# Light absorption across a folded gap

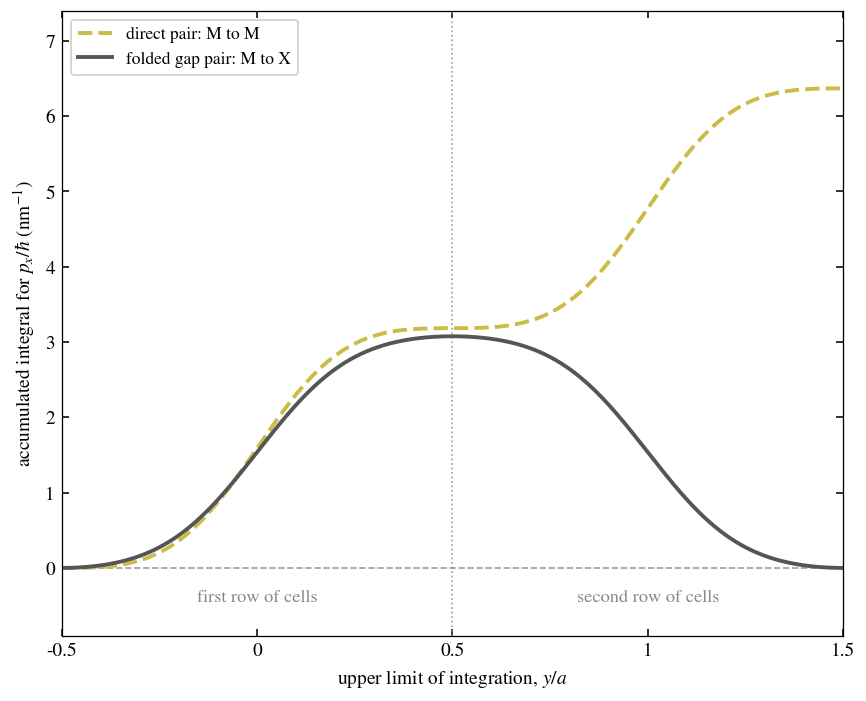

## Exercise

A model two-dimensional crystal has a square lattice of period $a=0.5$ nm and a potential that is a function of $x$ plus a function of $y$. For independent electrons, its valence maximum lies at $M=(\pi/a,\pi/a)$ and its conduction minimum at $X=(\pi/a,0)$. Described in a $2\times2$ supercell, both edges carry the label $\Gamma$. The crystal itself is unchanged.

The figure follows the matrix element of $p_x/\hbar$ as it builds up over the supercell. The integral over $x$ is complete; the integral over $y$ runs from $-a/2$ to the value on the axis. The solid curve belongs to the transition across the gap, the dashed one to a direct transition at $M$. Phases are chosen to make both integrands real.

Both transitions start from the same valence state and have the same $x$ factors. Their integrands are therefore proportional to

$$g_M(y)\,g_M(y)\ \text{(direct)},\qquad g_X(y)\,g_M(y)\ \text{(gap)},$$

where $g_M$ and $g_X$ are the real $y$ factors of the states at $M$ and $X$.

**(a)** Can a photon alone, polarized along $x$, drive the transition across the gap? Decide from the curves, and find what they say about the wavevectors of the two edges.

**(b)** Redraw the rows so that they run from $0$ to $a$ and from $a$ to $2a$. What does each row now contribute, for each transition? Which of your conclusions in (a) depended on the boundaries?

**(c)** Both curves are level at the dotted line. Use their behaviour on either side of it to decide which of $g_M$ and $g_X$ changes sign there, and explain the result of (a).

## Solution

**(a)** The full matrix element is the height at the right-hand edge. The solid curve ends where it began, so the element is zero and the transition is dark.

The contributions themselves are not small. Let $h$ be the height of the solid curve at the dotted line. It lies only a few per cent below the dashed curve there. The first row gives $+h$ and the second $-h$. Had the second row kept the sign of the first, the total would have been $2h$, almost the full direct element.

Moving by one row multiplies the integrand by $\exp[i(k_v-k_c)_y a]$, where $k_v$ and $k_c$ are the primitive wavevectors of the valence and conduction edges. The solid curve shows that this factor is $-1$, hence

$$(k_v-k_c)_y=\frac{\pi}{a}\quad\text{modulo }\frac{2\pi}{a}.$$

The supercell label $\Gamma$ discards this difference, but the wavefunctions retain it. For the dashed curve the two rows contribute equally, the factor is $+1$, and the wavevectors agree.

**(b)** A row's contribution is the difference between the heights at its two boundaries. For the gap transition, the solid curve has the same height at $y=0$ and $y=a$, so the new first row gives zero. The new second row needs the stretch from $1.5a$ to $2a$, which repeats the stretch from $-0.5a$ to $0$ because the integrand has period $2a$. In nm$^{-1}$ it gives

$$(0-1.5)+(1.5-0)=0.$$

For the direct transition the first row gives $4.8-1.6=3.2$, and the second $(6.4-4.8)+1.6=3.2$, as before.

The cancellation between rows has become a cancellation inside each row. The size of a single row's contribution to the gap transition therefore has no optical meaning of its own. The supercell total does, and it stays at zero.

**(c)** The slope of each curve is its integrand. The dashed curve levels off and then rises again: its integrand, proportional to $g_M^2$, touches zero without changing sign. So $g_M$ has a node at $y=a/2$.

The solid curve turns over there, so the product $g_Xg_M$ does change sign. If $g_X$ also had a simple node at this point, the product would keep its sign. The sign change therefore belongs to $g_M$ alone.

This is why the element vanishes. From one row to the next the valence state reverses sign, while the conduction state repeats unchanged. The operator $p_x$ acts identically in every row, so each piece of the integral meets an equal and opposite piece a distance $a$ away. Drawing a larger cell alters neither function, and so cannot make the gap transition bright.